# Bitter-Crum theorem: the energy of coherent misfitting zones

**Student:** I have a tungsten–chromium contact metal in mind: a W-rich matrix with coherent Cr-rich zones that would like a different lattice spacing. I'm told the elastic energy doesn't depend on the shape of the zones. A needle and a sphere strain their surroundings quite differently, so I don't believe it.

**Lecturer:** Let us fix the premises and see whether your objection survives.

1. Strains are small and the material is linearly elastic and isotropic, with Young's modulus $E>0$ and Poisson's ratio $-1<\nu<1/2$.
2. Matrix and zones have the same elastic constants.
3. When cut free of stress, a zone differs from the stress-free matrix by the same linear strain $\varepsilon$ in every direction. This is a dilatational misfit.
4. The interfaces are coherent: the displacement $u_i$ is continuous.
5. Temperature and the compositions of both phases are fixed. Interface energy is left out.

Let $\chi(\mathbf x)=1$ in the zones and $0$ in the matrix. I sum over repeated indices, count tension as positive, and measure displacements from the stress-free matrix. The total strain is $e_{ij}=\frac12(\partial_iu_j+\partial_ju_i)$. The elastic part is what remains after the misfit is subtracted:

$$e^{\rm el}_{ij}=e_{ij}-\varepsilon\chi\,\delta_{ij}.$$

Hooke's law and the elastic energy are

$$\sigma_{ij}=\lambda e^{\rm el}_{kk}\delta_{ij}+2Ge^{\rm el}_{ij},\qquad W=\frac12\int\sigma_{ij}e^{\rm el}_{ij}\,dV,$$

$$G=\frac{E}{2(1+\nu)},\qquad \lambda=\frac{E\nu}{(1+\nu)(1-2\nu)}.$$

Energies are per unit volume of the reference state.

## Zones in an infinite matrix

**Student:** So for each shape we must now solve a new boundary value problem.

**Lecturer:** We need less than that. Let the zones occupy a bounded region $\Omega$ with piecewise smooth boundary, in an infinite matrix. Require that $u_i$ falls off at least as $r^{-2}$ and $\sigma_{ij}$ at least as $r^{-3}$. Try a displacement that is a gradient, $u_i=\partial_i\varphi$. Then $e_{ij}=\partial_i\partial_j\varphi$, and Hooke's law gives

$$\sigma_{ij}=\lambda\nabla^2\varphi\,\delta_{ij}+2G\,\partial_i\partial_j\varphi-(3\lambda+2G)\varepsilon\chi\,\delta_{ij}.$$

Mechanical equilibrium requires $\partial_j\sigma_{ij}=0$, hence

$$\partial_i\left[(\lambda+2G)\nabla^2\varphi-(3\lambda+2G)\varepsilon\chi\right]=0.$$

It is enough to make the bracket vanish:

$$\nabla^2\varphi=\theta\chi,\qquad \theta=\frac{3\lambda+2G}{\lambda+2G}\,\varepsilon=\frac{1+\nu}{1-\nu}\,\varepsilon .$$

This is Poisson's equation, solved by

$$\varphi(\mathbf x)=-\frac{\theta}{4\pi}\int_\Omega\frac{d^3x'}{|\mathbf x-\mathbf x'|}.$$

**Student:** You guessed a gradient. And $\chi$ jumps at the interface, so what do your derivatives mean there?

**Lecturer:** Take the interface first. The first derivatives of this potential are continuous, so the displacement is continuous and the interface is coherent. The equilibrium equation is read in the weak sense, that is, after multiplication by smooth test functions and integration by parts. In that sense it contains the continuity of the traction $\sigma_{ij}n_j$ across the interface.

Now the guess. Far away $\varphi$ falls off as $1/r$, so $u_i$ falls off as $r^{-2}$ and $\sigma_{ij}$ as $r^{-3}$, as required. Suppose there were a second solution. The difference of the two has no misfit, so its elastic strain is its total strain. Integrating by parts turns its energy into half the surface integral of stress times displacement over a large sphere. The integrand falls off as $r^{-5}$ and the area grows as $r^2$, so the integral tends to zero. Under premise 1 the energy density is positive for any nonzero strain, so the difference has zero strain. The guess has therefore found the stress field.

**Student:** Fine, but $\varphi$ still depends on the shape.

**Lecturer:** It does. Look at what the energy needs from it. Replace $(3\lambda+2G)\varepsilon\chi$ in the stress by $(\lambda+2G)\nabla^2\varphi$:

$$\sigma_{ij}=2G\left(\partial_i\partial_j\varphi-\delta_{ij}\nabla^2\varphi\right).$$

The individual components depend on the shape. The trace does not need the shape:

$$\sigma_{kk}=2G(1-3)\nabla^2\varphi=-4G\theta\,\chi .$$

It has one constant value inside every zone and is zero in the matrix.

Now split the energy:

$$W=\frac12\int\sigma_{ij}e_{ij}\,dV-\frac{\varepsilon}{2}\int\chi\,\sigma_{kk}\,dV .$$

In the first integral, equilibrium and integration by parts leave a surface term at infinity, which vanishes by the same count of powers. The second contains the trace alone. With $V_\Omega$ the total zone volume and $\chi^2=\chi$,

$$W=2G\theta\varepsilon\,V_\Omega=\frac{E}{1+\nu}\,\frac{1+\nu}{1-\nu}\,\varepsilon^2V_\Omega .$$

So

$$\boxed{\;W=B\,V_\Omega,\qquad B=\frac{E\varepsilon^2}{1-\nu}\;}$$

The shape enters through the volume and in no other way.

**Student:** I want to see it for a sphere, with the energy added up piece by piece.

**Lecturer:** For a sphere of radius $R$, put $C=\theta/3$. The radial displacement is $Cr$ inside and $CR^3/r^2$ outside. With the bulk modulus $K=\lambda+\frac23G$, the radial stress at the interface is $3(C-\varepsilon)K$ from inside and $-4GC$ from outside. Inserting $C$ makes both equal to $-2E\varepsilon/[3(1-\nu)]$, so the tractions balance.

Inside, the elastic strain is $C-\varepsilon$ in each direction, and the energy per zone volume is

$$\frac92K(C-\varepsilon)^2=\frac{2(1-2\nu)}{3(1-\nu)^2}E\varepsilon^2 .$$

Outside, the strains are $-2CR^3/r^3$ radially and $CR^3/r^3$ in the two tangential directions. Their sum is zero, so the energy density is $G$ times the sum of their squares, which is $6GC^2R^6/r^6$. Integrating over the matrix and dividing by the zone volume gives

$$6GC^2=\frac{1+\nu}{3(1-\nu)^2}E\varepsilon^2 .$$

The two numerators add to $2(1-2\nu)+(1+\nu)=3(1-\nu)$, and the sum is $B$.

## Why the zones do not interact

**Student:** Your sphere strains the matrix outside it. If I put a second zone there, it must feel that strain.

**Lecturer:** Write the stress of two disjoint zones as the sum $\sigma^{(1)}_{ij}+\sigma^{(2)}_{ij}$ of the fields each would make alone. This is allowed because the equations are linear. The energy is then $W_1+W_2+W_{12}$, with

$$W_{12}=-\frac{\varepsilon}{2}\left[\int_{\Omega_2}\sigma^{(1)}_{kk}\,dV+\int_{\Omega_1}\sigma^{(2)}_{kk}\,dV\right]=0,$$

because each trace vanishes outside its own zone. The second zone sits in a stress field without a hydrostatic part. Its misfit is a pure dilatation, and that stress does no work on it. Under these premises, moving a zone through the infinite matrix without overlap leaves the elastic energy unchanged.

## A free body full of fine zones

**Student:** My piece of metal is finite and its faces are free. If zones don't interact, a volume fraction $z$ should store $Bz$ per volume. But at $z=1$ the whole body is zone, it simply takes its own lattice spacing, and the energy is zero. You have a contradiction.

**Lecturer:** You have found the place where the infinite matrix was used. The free faces change the problem. Let the body be a cube of volume $V$, made of $n^3$ identical cubic cells of side $a$. The zone pattern inside a cell is arbitrary, with volume fraction $z$, and is repeated periodically. "Fine-scale" means that $n\to\infty$ at fixed $V$.

First build a periodic stress field with zero average. Let the body expand uniformly by the mean misfit, plus a periodic correction:

$$u_i=z\varepsilon x_i+\partial_i\varphi,\qquad \nabla^2\varphi=\theta(\chi-z).$$

A periodic $\varphi$ exists because the right-hand side averages to zero over a cell. The elastic strain is $\partial_i\partial_j\varphi-\varepsilon(\chi-z)\delta_{ij}$. This is the earlier expression with $\chi$ replaced by $\chi-z$, so again

$$\sigma_{ij}=2G(\partial_i\partial_j\varphi-\delta_{ij}\nabla^2\varphi),\qquad \sigma_{kk}=-4G\theta(\chi-z).$$

This stress is in equilibrium. Its cell average $\langle\sigma_{ij}\rangle$ is zero, because it consists of derivatives of periodic functions. The energy per volume is

$$w=\frac12\left\langle\sigma_{ij}\,\partial_i\partial_j\varphi\right\rangle+\frac{z\varepsilon}{2}\langle\sigma_{kk}\rangle-\frac{\varepsilon}{2}\langle\chi\sigma_{kk}\rangle .$$

The first term vanishes by integration by parts, since contributions from opposite cell faces cancel. The second vanishes because the average stress is zero. For the third, $\langle\chi(\chi-z)\rangle=z-z^2$. Hence

$$w=2G\theta\varepsilon\,z(1-z)=B\,z(1-z).$$

**Student:** Your stress averages to zero, but it does not vanish at each point of the outer faces. A free face has zero traction everywhere. You have solved a different problem.

**Lecturer:** True, so let us trap the energy $W$ of the free body between two bounds.

*Upper bound.* With no load on the faces, the equilibrium state minimises the elastic energy over all continuous displacements. Our periodic displacement is one candidate, so $W\le wV$.

*Lower bound.* Let $\tau_{ij}$ be any symmetric stress field with $\partial_j\tau_{ij}=0$ and zero traction on the faces, and let $S$ denote the elastic compliance. The elastic energy of the difference between the true stress and $\tau$ cannot be negative. Written out at each point, this says

$$\frac12\sigma_{ij}e^{\rm el}_{ij}\ \ge\ \tau_{ij}e^{\rm el}_{ij}-\frac12\tau_{ij}S_{ijkl}\tau_{kl},$$

where $\sigma$ and $e^{\rm el}$ belong to the true state. Integrate over the body. The total strain drops out, because $\int\tau_{ij}e_{ij}\,dV=0$ by integration by parts. What remains is

$$W\ \ge\ \int\left(-\varepsilon\chi\,\tau_{kk}-\frac12\tau_{ij}S_{ijkl}\tau_{kl}\right)dV .$$

**Student:** And where do you get a $\tau$ that vanishes on the faces?

**Lecturer:** From the form of our stress. For any function $\psi$, the field $2G(\partial_i\partial_j\psi-\delta_{ij}\nabla^2\psi)$ has zero divergence, because $\partial_j\partial_i\partial_j\psi=\partial_i\nabla^2\psi$. Take $\psi=\eta\varphi$. Here $\eta$ is a smooth function equal to 1 in all cells that do not touch the surface, and falling to 0 before the surface is reached.

In each inner cell $\tau$ is the periodic stress. There the first term of the bound averages to $2w$ and the second to $-w$, so the cell contributes $wa^3$.

In the outer layer, measure lengths in units of $a$. The potential is $a^2$ times a fixed periodic function, and $\eta$ varies over a distance of order $a$. The factors of $a$ therefore cancel in $\tau$. The second derivatives of $\varphi$ are square integrable, since integration by parts gives $\langle\partial_i\partial_j\varphi\,\partial_i\partial_j\varphi\rangle=\langle(\nabla^2\varphi)^2\rangle$. So each outer cell contributes at least $-Ma^3$, with $M$ independent of $n$. The number of outer cells is $n^3-(n-2)^3=6n^2-12n+8$, which is at most $6n^2$. With $V=n^3a^3$,

$$w\left(1-\frac2n\right)^3-\frac{6M}{n}\ \le\ \frac WV\ \le\ w .$$

As $n\to\infty$ both sides tend to $w$:

$$\boxed{\;\frac WV\to\frac{E\varepsilon^2}{1-\nu}\,z(1-z)\;}$$

**Student:** Let me test it on flat layers. All layers share one in-plane strain $s$. A layer strained equally by $e$ in two directions, with no stress across it, stores $Ee^2/(1-\nu)$ per volume. So I minimise

$$\frac{E}{1-\nu}\left[z(s-\varepsilon)^2+(1-z)s^2\right].$$

That gives $s=z\varepsilon$, and the energy is $B[z(1-z)^2+(1-z)z^2]=Bz(1-z)$. It agrees. But how does it fit with "no interaction"?

**Lecturer:** Embed the same cube of zones in the infinite matrix. By the first result it stores $Bz$ per cube volume. Cut it out and let it relax, and in the fine-scale limit it stores $Bz(1-z)$. The difference is

$$Bz-Bz(1-z)=Bz^2=\frac{E(z\varepsilon)^2}{1-\nu},$$

which is the energy per volume of one large inclusion with the mean misfit $z\varepsilon$. The free faces release that part. At $z=1$ it is the whole energy, which removes your contradiction.

**Student:** What does this do to a phase diagram construction?

**Lecturer:** Let $f_m$ and $f_p$ be the stress-free Helmholtz energies per volume of matrix and zones at their fixed compositions. The coherent free body has

$$f=(1-z)f_m+zf_p+Bz(1-z).$$

For $\varepsilon\neq0$ and $0<z<1$ it lies above the straight line joining the two phases, by $Bz(1-z)$. The gap is largest at $z=1/2$, where it equals $B/4$.

## Numbers for Cr-rich zones in W–Cr

**Student:** Then give me numbers for my contact metal.

**Lecturer:** For a model of it. I assume $E=350$ GPa and $\nu=0.28$ for both phases, a misfit $\varepsilon=-0.02$ so that the Cr-rich zones are the smaller partner, and a mean atomic volume of 0.015 $\mathrm{nm^3}$. The body is free, and fine zones fill the fraction $z=0.3$.

The energy per zone volume in an infinite matrix is

$$B=\frac{E\varepsilon^2}{1-\nu}=194\ \mathrm{J/cm^3}.$$

The free body stores, per volume of the whole body,

$$w=Bz(1-z)=40.8\ \mathrm{J/cm^3},$$

or 369 J per mole of atoms. This is the height of the coherent mixture above the straight line between the two phases.

The volume fraction $z$ runs from 0 to 1 in the plot, which shows the energy per volume of the cube of fine zones, embedded in the infinite matrix and cut free, at fixed $E=350$ GPa, $\nu=0.28$ and $\varepsilon=-0.02$. The two curves start out together at small $z$ and then separate by $Bz^2$, the part that the free faces release. The energy of the free body peaks at $z=1/2$ with 48.6 $\mathrm{J/cm^3}$ and returns to zero at $z=1$, where the embedded cube stores the full $B$.

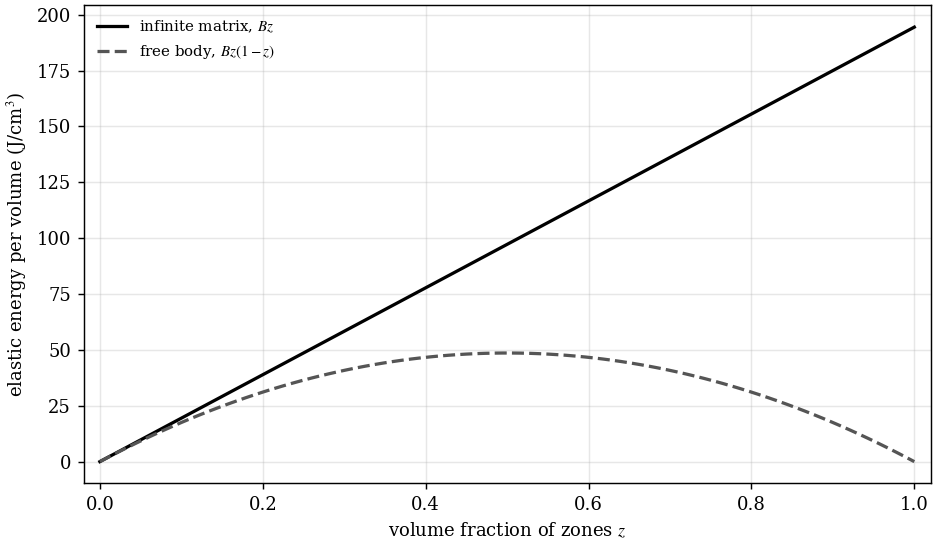

The trace formula also gives the mean normal stress $\sigma_{kk}/3$ of the periodic field. In the zones it is

$$-\frac{2E\varepsilon(1-z)}{3(1-\nu)}=4.54\ \mathrm{GPa},$$

and in the matrix it is

$$\frac{2E\varepsilon z}{3(1-\nu)}=−1.94\ \mathrm{GPa}.$$

The zones are in tension and the matrix is in compression. Weighted with $z$ and $1-z$, the two stresses cancel.

**Student:** And if the zones are needles instead of spheres?

**Lecturer:** At the same $z$, in the fine-scale limit, each of these numbers stays the same.